# Step size and error in three numerical derivatives

We differentiated the overlap of two 1s functions with unit exponent, $S(R)=e^{-R}(1+R+R^2/3)$, in double precision and compared the slopes with the exact $S'(R)$. The forward difference $[S(R+h)-S(R)]/h$ has a truncation error proportional to $h$ and a rounding error proportional to $1/h$. Their balance sets its best step, marked by the dotted line in Fig. 1a.

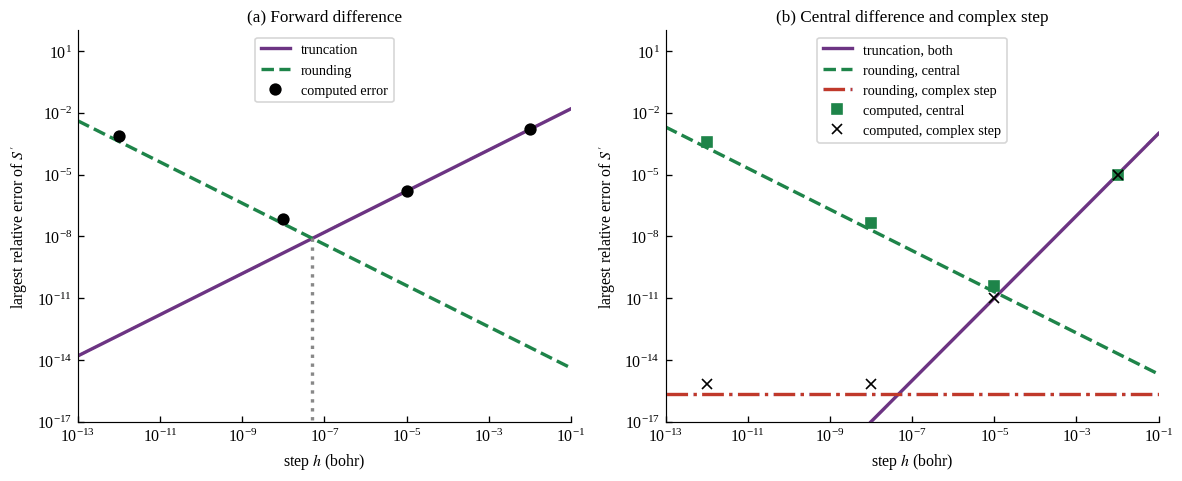

**Figure 1.** Largest relative error of $S'$ over 101 distances $R$ from 1.5 to 2.5 bohr, against step $h$. Symbols: computed errors. Purple lines: leading Taylor term. Green and red lines: estimated size of the rounding error, not an upper bound. (a) Forward difference. (b) Central difference and complex step.

The central difference, $[S(R+h)-S(R-h)]/(2h)$, changes mainly the purple line, which becomes twice as steep in Fig. 1b. The green line drops only by a factor of two, because nearly equal numbers are still subtracted. The crossing therefore moves to a larger step and a lower error, but small steps remain harmful.

The complex step, $\mathrm{Im}\,S(R+ih)/h$, changes the other line. Its truncation error has the same size as that of the central difference, so cross and square coincide at the largest computed step. But $S(R)$ now sits in the real part and need not be subtracted, and the rounding error becomes the flat red line. Left of the point where purple meets red, a smaller step brings no further gain and, down to the smallest step tested, no loss.

That point lies almost exactly at the dotted step of Fig. 1a. With $\varepsilon\approx2\times10^{-16}$ the relative precision of the arithmetic, the forward difference balances $h$ against $\varepsilon/h$, and the complex step balances $h^2$ against $\varepsilon$. Both give $h\sim\sqrt{\varepsilon}$, here with prefactors of order one in bohr. The step at which the forward difference performs best is thus about the largest at which the complex step reaches full precision.